Dear colleague,

The intensity that you record in inelastic X-ray scattering (IXS) measures the density fluctuations of the electrons, and the dielectric function describes how they absorb energy. I have set the link between the two, the fluctuation-dissipation theorem, as a problem for your sodium measurement at $q=k_F$, and I solve it from linear response down to counts per channel.

## The problem

**The model.** Represent the conduction electrons by jellium: $N$ electrons of mass $m$ and charge $-e$ in a volume $V$, on a rigid, uniform, neutralising background. The electrons form a homogeneous, isotropic fluid in thermal equilibrium, with $\beta=1/k_BT$. Their density $n=N/V$ is fixed by $1/n=4\pi(r_sa_0)^3/3$, where $a_0$ is the Bohr radius and $r_s$ = 4 is an assumed parameter. All results below belong to this model and are not measured properties of sodium. I use SI units and write

$$k_F=(3\pi^2n)^{1/3},\qquad E_F=\frac{\hbar^2k_F^2}{2m},\qquad E_q=\frac{\hbar^2q^2}{2m},\qquad v_q=\frac{e^2}{\varepsilon_0q^2}.$$

Where an explicit response function is needed, assume the random-phase approximation (RPA) built on the zero-temperature Lindhard function, and hold that response fixed when the temperature changes.

**The measurement.** The sample is at $T$ = 300 K, the incident photons have an energy of 10000 eV, and the momentum transfer is kept at $q=k_F$ throughout the scan. The energy transfer $E=\hbar\omega$ is positive when the photon loses energy. Take the scattering in the first Born approximation, with the photon coupled to the electron density and no instrumental broadening. Suppose that you have divided out the polarisation and photon-energy factors, so that the counts $C(E)$ in channels of equal width are proportional to the dynamic structure factor $S(q,\omega)$ at the channel centre. As a made-up reading, the channel at 6 eV holds 50000 counts.

**The tasks.**

(a) Relate $S(q,\omega)$ to the density response $\chi(q,\omega)$ and to the dielectric function $\epsilon(q,\omega)$.

(b) Express the static structure factor $S(q)$ through $\chi$, find its zero-temperature and classical forms, and bound the error of each.

(c) Find the scattering angle and the response of the model at $q=k_F$.

(d) Predict the counts at ±25 meV, at 1.5 eV, at 9 eV and at the peak of the spectrum.

(e) Compute $S(k_F)$ and decide which limiting form describes it.

(f) Show how to obtain $S(q)$ and $\chi(q,0)$ from counts with no absolute calibration.

## (a) Fluctuation and dissipation

Let $\rho_{\mathbf q}=\sum_je^{-i\mathbf q\cdot\mathbf r_j}$ with $\mathbf q\neq0$, so that $\rho_{\mathbf q}^\dagger$ gives the electrons the momentum $\hbar\mathbf q$. The eigenstates $|a\rangle$ of the interacting Hamiltonian $H$ have energies $E_a$ and probabilities $P_a=e^{-\beta E_a}/Z$, with $Z$ the partition function. Writing $\omega_{ba}=(E_b-E_a)/\hbar$, I define

$$S(q,\omega)=\frac1N\sum_{a,b}P_a\,|\langle b|\rho_{\mathbf q}^\dagger|a\rangle|^2\,\delta(\omega-\omega_{ba}).\tag{1}$$

This has the dimension of time. Completeness of the states $|b\rangle$ gives its normalisation,

$$\int_{-\infty}^{\infty}S(q,\omega)\,d\omega=\frac{\langle\rho_{\mathbf q}\rho_{\mathbf q}^\dagger\rangle}{N}=S(q).$$

Now apply a weak external potential energy $Ue^{i\mathbf q\cdot\mathbf r-i\omega t+\eta t}$ plus its complex conjugate, with $\eta\to0^+$. The induced density at the same wave vector and frequency has the amplitude $\delta n=\chi U$, so $\chi$ has the dimension of inverse energy per volume. The Kubo formula of first-order perturbation theory gives

$$\chi(q,\omega)=-\frac{i}{\hbar V}\int_0^\infty dt\,e^{i(\omega+i\eta)t}\,\langle[\rho_{\mathbf q}(t),\rho_{\mathbf q}^\dagger]\rangle .$$

Insert a complete set of states in each term of the commutator. Both terms then contain the same squared matrix element and the same factor $e^{-i\omega_{ba}t}$, the first with the weight $P_a$ and the second with $P_b$. The time integral gives

$$\chi(q,\omega)=\frac1{\hbar V}\sum_{a,b}\frac{(P_a-P_b)\,|\langle b|\rho_{\mathbf q}^\dagger|a\rangle|^2}{\omega-\omega_{ba}+i\eta}.\tag{2}$$

The imaginary part of $1/(x+i\eta)$ is $-\pi\delta(x)$. On that delta function, equilibrium requires $P_b=P_ae^{-\beta\hbar\omega}$, so a factor $1-e^{-\beta\hbar\omega}$ comes out of the sum. What remains is the sum in (1):

$$\boxed{\operatorname{Im}\chi(q,\omega)=-\frac{\pi n}{\hbar}\left(1-e^{-\beta\hbar\omega}\right)S(q,\omega).}\tag{3}$$

This is the fluctuation-dissipation theorem. Since $S(q,\omega)\ge0$, our convention makes $\operatorname{Im}\chi\le0$ at positive frequency.

Exchanging $a$ and $b$ in (1) reverses both $\omega$ and $\mathbf q$. The fluid is isotropic, so the direction of $\mathbf q$ drops out and we obtain detailed balance,

$$S(q,-\omega)=e^{-\beta\hbar\omega}S(q,\omega).\tag{4}$$

Together, (3) and (4) make $\operatorname{Im}\chi$ odd in $\omega$.

The dielectric function is defined by setting the total potential energy, $U+v_q\,\delta n$, equal to $U/\epsilon$. Hence $1/\epsilon=1+v_q\chi$ and $\operatorname{Im}(1/\epsilon)=v_q\operatorname{Im}\chi$. For your energy axis I introduce the spectrum per unit energy, $s(E)=S(q,\omega)/\hbar$, and the loss function $L(E)=-\operatorname{Im}(1/\epsilon)$. Equation (3) becomes

$$s(E)=\frac{L(E)}{\pi nv_q\left(1-e^{-\beta E}\right)}.\tag{5}$$

The product $nv_q$ is an energy and $L$ is a pure number, so $s$ comes out in $\mathrm{eV^{-1}}$.

## (b) The static structure factor

The thermal factor in (3) vanishes at $\omega=0$, so a term proportional to $\delta(\omega)$ in $S(q,\omega)$ would leave no trace in $\operatorname{Im}\chi$. I take it as a premise that the fluid, in the limit of large volume, has no such elastic term at $q\ne0$.

Use (4) to fold the negative frequencies onto the positive ones, which gives $S(q)=\int_0^\infty(1+e^{-\beta\hbar\omega})S(q,\omega)\,d\omega$. Eliminating $S(q,\omega)$ with (3) leaves the ratio of the two thermal factors, a hyperbolic cotangent:

$$\boxed{S(q)=-\frac{\hbar}{\pi n}\int_0^\infty\coth\!\left(\frac{\beta\hbar\omega}{2}\right)\operatorname{Im}\chi(q,\omega)\,d\omega .}\tag{6}$$

Next replace $\omega+i\eta$ in (2) by an imaginary frequency $iu$. Because $\operatorname{Im}\chi$ is odd, the result can be written

$$\chi(q,iu)=\frac2\pi\int_0^\infty\frac{\omega\operatorname{Im}\chi(q,\omega)}{\omega^2+u^2}\,d\omega .\tag{7}$$

This function is real, negative and even in $u$, and at $u=0$ it is the static response.

**Zero temperature.** As $T\to0$ the cotangent tends to 1 at every positive frequency. Integrate (7) over $u$, using $\int_0^\infty\omega\,du/(\omega^2+u^2)=\pi/2$. The integrals along the two frequency axes turn out equal, and (6) reduces to

$$S_0(q)=-\frac{\hbar}{\pi n}\int_0^\infty\operatorname{Im}\chi(q,\omega)\,d\omega=-\frac{\hbar}{\pi n}\int_0^\infty\chi(q,iu)\,du .\tag{8}$$

**Classical limit.** Replace the cotangent by its small-argument form $2k_BT/\hbar\omega$. The remaining integral is (7) at $u=0$, so

$$S_{\rm cl}(q)=-\frac{k_BT}{n}\,\chi(q,0).\tag{9}$$

**Any temperature.** Insert the partial-fraction expansion $\coth x=\sum_{l=-\infty}^{\infty}x/(x^2+\pi^2l^2)$ into (6). Each term is an integral of the form (7), and therefore

$$S(q)=-\frac{k_BT}{n}\sum_{l=-\infty}^{\infty}\chi(q,iu_l),\qquad u_l=\frac{2\pi lk_BT}{\hbar}.\tag{10}$$

The classical form is the term $l=0$. The zero-temperature form results when the spacing of the $u_l$ shrinks to zero and the sum becomes an integral.

**Error bounds.** For these I need the first moment of the spectrum. The Coulomb energy commutes with $\rho_{\mathbf q}$, and the kinetic energy gives $[\rho_{\mathbf q},[H,\rho_{\mathbf q}^\dagger]]=N\hbar^2q^2/m$. Written in eigenstates, the thermal average of this double commutator is $2N\int\hbar\omega\,S(q,\omega)\,d\omega$. Folding the integral with (4) and using (3), we have the f-sum rule

$$\int_{-\infty}^{\infty}E\,s(E)\,dE=-\frac{\hbar}{\pi n}\int_0^\infty\hbar\omega\operatorname{Im}\chi(q,\omega)\,d\omega=E_q .\tag{11}$$

The weight $-\operatorname{Im}\chi$ in (6) is non-negative, so inequalities for the cotangent carry over to $S(q)$. For $x>0$ we have $\coth x-1=2/(e^{2x}-1)$, which lies between 0 and $1/x$. The partial-fraction expansion, with $\sum_{l\ge1}l^{-2}=\pi^2/6$, shows that $\coth x-1/x$ lies between 0 and $x/3$. Setting $x=\beta\hbar\omega/2$ and using (8), (9) and (11) gives

$$0\le S-S_0\le S_{\rm cl},\qquad 0\le S-S_{\rm cl}\le\frac{E_q}{6k_BT}.\tag{12}$$

Here $S$, $S_0$ and $S_{\rm cl}$ are evaluated with the same $\chi$, that of the temperature considered. The zero-temperature form thus has a small relative error when $S_{\rm cl}\ll S_0$, and the classical form has one when $E_q/6k_BT\ll S_{\rm cl}$.

## (c) The model at the Fermi wave number

The data fix the following scales. I denote the density of states at the Fermi energy, for both spins, by $N_0=3n/2E_F$.

| Quantity | Value |
|---|---|
| $n$ | 25.2 $\mathrm{nm^{-3}}$ |
| $q=k_F$ | 9.07 $\mathrm{nm^{-1}}$ |
| $E_q=E_F$ | 3.13 eV |
| $k_BT$ | 25.9 meV |
| $v_q$ | 0.220 $\mathrm{eV\,nm^3}$ |
| $nv_q$ | 5.54 eV |
| $N_0$ | 12.1 $\mathrm{eV^{-1}\,nm^{-3}}$ |
| $\lambda=v_qN_0=4/(\pi k_Fa_0)$ | 2.65 |

Your photons have the wave number $k_\gamma$ = 50.7 $\mathrm{nm^{-1}}$. At zero energy transfer $q=2k_\gamma\sin(\theta/2)$, so the scattering angle is $\theta$ = 10.3°.

For non-interacting electrons, (2) becomes a sum over single-particle transitions $\mathbf k\to\mathbf k+\mathbf q$, and its value is the Lindhard function $\chi_0=-N_0\phi$. Let $\xi$ be the component of $\mathbf k/k_F$ along $\mathbf q$. At $q=k_F$ the transition energy is $E_F(1+2\xi)$, and the slice of the Fermi sphere at $\xi$ has the area $\pi k_F^2(1-\xi^2)$. With $w=E/E_F$ and $z=w+i\eta$,

$$\phi(z)=\frac12\int_{-1}^{1}(1-\xi^2)\left[\frac1{1+2\xi-z}+\frac1{1+2\xi+z}\right]d\xi .\tag{13}$$

Write $\phi=\phi_1+i\phi_2$ on the real axis. The principal value gives

$$\phi_1=\frac12+\frac14\left[g\!\left(\frac{w+1}2\right)-g\!\left(\frac{w-1}2\right)\right],\qquad g(x)=(1-x^2)\ln\left|\frac{1+x}{1-x}\right| ,$$

and the poles give

$$\phi_2=\begin{cases}\dfrac{\pi w}{4},&0\le w\le1,\\ \dfrac\pi4\left[1-\dfrac{(w-1)^2}{4}\right],&1\le w\le3,\\ 0,&w\ge3.\end{cases}$$

The particle-hole continuum therefore ends at $3E_F$ = 9.40 eV.

In the RPA the electrons respond to the total potential as free particles would, so $\delta n=\chi_0(U+v_q\,\delta n)$. Solving for $\delta n$ gives

$$\chi=-\frac{N_0\phi}{1+\lambda\phi},\qquad\epsilon=1+\lambda\phi .\tag{14}$$

It follows that $\operatorname{Im}\chi=-N_0A$ and $L=\lambda A$, where

$$A(w)=\frac{\phi_2}{(1+\lambda\phi_1)^2+(\lambda\phi_2)^2}.\tag{15}$$

At zero frequency $\phi(0)=\tfrac12+\tfrac38\ln3$ = 0.912. The static dielectric function is then $\epsilon_s=1+\lambda\phi(0)$ = 3.42, and $\chi(q,0)$ = −3.21 $\mathrm{eV^{-1}\,nm^{-3}}$.

A zero of $\epsilon$ above the continuum would add an undamped plasmon, a delta function that (15) does not contain, so we have to look for one. For $w>3$ the Kramers-Kronig relation reads

$$\phi(w)=\frac2\pi\int_0^3\frac{w'\phi_2(w')}{w'^2-w^2}\,dw',$$

which increases with $w$. The smallest value of $\epsilon$ in that range is thus the one at the edge, $\epsilon=1+\lambda(\tfrac12-\tfrac34\ln3)$ = 0.140. This is positive, so there is no such zero and the continuum carries the whole spectral weight. Inside the continuum, numerical maximisation of (15) finds a peak at 9.26 eV, just below the edge.

## (d) The counts

Start with the reference channel at 6 eV. There $w$ = 1.92, $\phi_1$ = −0.168 and $\phi_2$ = 0.621, so (15) gives $L$ = 0.545. The thermal factor equals 1 to the figures shown, and (5) gives

$s$ = 0.545 / ($\pi$ × 5.54 eV) = 0.0313 $\mathrm{eV^{-1}}$.

Write $C(E)=Ks(E)$. Your reading fixes the constant as $K$ = 50000 / (0.0313 $\mathrm{eV^{-1}}$) = 1.60 × 10⁶ eV.

At a loss of 25 meV the loss function is 0.00142 and the thermal factor is $1-e^{-\beta E}$ = 0.620. Hence

$s$ = 0.00142 / ($\pi$ × 5.54 eV × 0.620) = 1.32 × 10⁻⁴ $\mathrm{eV^{-1}}$.

On the gain side both $L$ and the thermal factor are negative, so $s$ stays positive. The same steps give the remaining channels.

| $E$ (eV) | $L$ | $s$ ($\mathrm{eV^{-1}}$) | Counts |
|---|---|---|---|
| −0.0250 | −0.00142 | 5.01 × 10⁻⁵ | 80.0 |
| 0.0250 | 0.00142 | 1.32 × 10⁻⁴ | 210 |
| 1.5 | 0.0875 | 0.00502 | 8020 |
| 6 | 0.545 | 0.0313 | 50000 |
| 9 | 3.84 | 0.221 | 3.52 × 10⁵ |
| 9.26 (peak) | 8.81 | 0.506 | 8.08 × 10⁵ |

The ratio of the first two count values is $e^{-\beta E}$ = 0.380, as (4) requires. This ratio is independent of the RPA and of $K$, so a pair of opposite channels gives you the temperature through $k_BT=E/\ln[C(E)/C(-E)]$.

As $E\to0$ the loss function and the thermal factor vanish together. With $A\to\pi w/4\epsilon_s^2$ and $nv_q=2\lambda E_F/3$, their ratio in (5) has the limit

$$s(0)=\frac{3k_BT}{8E_F^2\epsilon_s^2},$$

which is 8.45 × 10⁻⁵ $\mathrm{eV^{-1}}$, or 135 counts. The signal of the model at zero energy transfer is therefore proportional to the temperature.

The thermal factor in (5) shapes the whole spectrum near $E=0$, as you can see from the counts plotted at $q=k_F$ for $T=0$, 100 K, 300 K and 600 K, with $K$ and the loss function held fixed and your channels at ±25 meV marked. At $T=0$ there are only losses, and the counts rise almost linearly with $E$. Heating fills in the gain side in accordance with (4) and raises the signal at $E=0$, while for losses well above $k_BT$ each curve approaches the zero-temperature one.

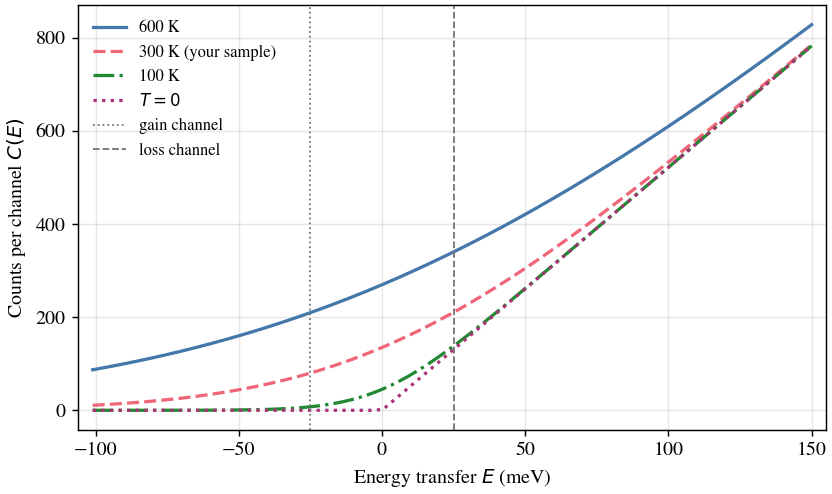

## (e) The value of the static structure factor

With $\operatorname{Im}\chi=-N_0A$ and $d\omega=E_F\,dw/\hbar$, the prefactor in (8) becomes $N_0E_F/\pi n=3/2\pi$. The units cancel, and (8) and (11) read

$$S_0=\frac3{2\pi}\int_0^3A\,dw,\qquad\frac3{2\pi}\int_0^3wA\,dw=1 .\tag{16}$$

You can check the prefactor by switching off the interaction. For $\lambda=0$ we have $A=\phi_2$, and the first integral gives $\tfrac38(\tfrac12+\tfrac43)=\tfrac{11}{16}$. Counted directly from (1), $S(q)$ of the free gas is the fraction of electrons that the momentum transfer carries to empty states. Two Fermi spheres with centres $k_F$ apart share $\tfrac5{16}$ of their volume, which leaves the same $\tfrac{11}{16}$.

With the interaction restored, numerical integration gives 1.000 for the second expression in (16), confirming that no weight is missing. The first gives $S_0$ = 0.4108.

The imaginary axis provides a second route. Put $z=iy$ in (13), with $y=\hbar u/E_F>0$, and integrate over $\xi$:

$$\phi(iy)=\frac12+\frac{3+y^2}{16}\ln\frac{9+y^2}{1+y^2}-\frac y4\left(\arctan\frac3y+\arctan\frac1y\right).$$

By (13) this falls off as $4/(3y^2)$ at large $y$, which supplies the tail of the integral

$$S_0=\frac3{2\pi}\int_0^\infty\frac{\phi(iy)}{1+\lambda\phi(iy)}\,dy .$$

Its numerical value is 0.4108, in agreement with the real-axis result. The Coulomb repulsion has reduced the mean-square density fluctuation of the model to 59.8 percent of the free-gas value.

At finite temperature, with $\chi$ held fixed as assumed, (6) exceeds (8) by

$$\Delta S=\frac3\pi\int_0^3\frac{A(w)\,dw}{e^{w/\tau}-1},\qquad\tau=\frac{k_BT}{E_F}.$$

Here $\tau$ = 0.00825, and the denominator confines the integral to $w$ of order $\tau$. Using the linear form of $A$ and $\int_0^\infty x\,dx/(e^x-1)=\pi^2/6$, we find to leading order in $\tau$

$$\Delta S=\frac{\pi^2\tau^2}{8\epsilon_s^2}.$$

This formula gives 7.19 × 10⁻⁶, and numerical integration with the full $A$ gives 7.19 × 10⁻⁶. The result for the model at 300 K is therefore

**$S(k_F)$ = 0.4109.**

The classical formula (9), by contrast, gives

$S_{\rm cl}$ = (0.0259 eV) × (3.21 $\mathrm{eV^{-1}\,nm^{-3}}$) / (25.2 $\mathrm{nm^{-3}}$) = 0.00330,

which is too small by a factor of 124. Its sufficient condition from (12) is violated, since $E_q/6k_BT$ = 20.2 is far larger than $S_{\rm cl}$. The same small $S_{\rm cl}$, placed in the first inequality of (12), guarantees that $S$ exceeds $S_0$ by at most 0.804 percent. You should therefore use the zero-temperature form for the integrated intensity, and equation (5), with its thermal factor, for the individual channels.

## (f) From uncalibrated counts to the response

In part (d) I took $K$ from the model. You can instead take it from your own spectrum, because the first moment (11) is fixed by $q$ and the electron mass. Substituting $s=C/K$ gives

$$K=\frac1{E_q}\int E\,C(E)\,dE,\qquad S(q)=\frac{E_q}{\bar E},\qquad\bar E=\frac{\int E\,C(E)\,dE}{\int C(E)\,dE},\tag{17}$$

where the integrals cover both gains and losses. The static structure factor is the free-electron recoil energy divided by the mean energy transfer. For the model, the centroid of your counts should lie at $\bar E$ = 3.13 eV / 0.411 = 7.62 eV.

The scan has to reach the end of the spectrum. In the model, the losses above 9 eV carry 37.6 percent of the first moment. A scan that stopped there would underestimate $K$ by that percentage and so overestimate every $s(E)$ by a factor of 1.60.

Once $K$ is known, (5) turns each channel into a value of the loss function. Inserting (3) into (7) at $u=0$ then gives the static response,

$$\chi(q,0)=-\frac{2n}{K}\int_0^\infty\frac{1-e^{-\beta E}}{E}\,C(E)\,dE .\tag{18}$$

Applied to the model spectrum, this integral returns −3.21 $\mathrm{eV^{-1}\,nm^{-3}}$, the value found directly in part (c).

Equations (17) and (18) rest on thermal equilibrium, on a homogeneous and isotropic electron fluid with no elastic term, and on counts proportional to $S(q,\omega)$. The RPA did not enter their derivation, so under those premises you can use them to test its predictions at $q=k_F$: a static structure factor of 0.411 and a static dielectric function of 3.42.

With best regards.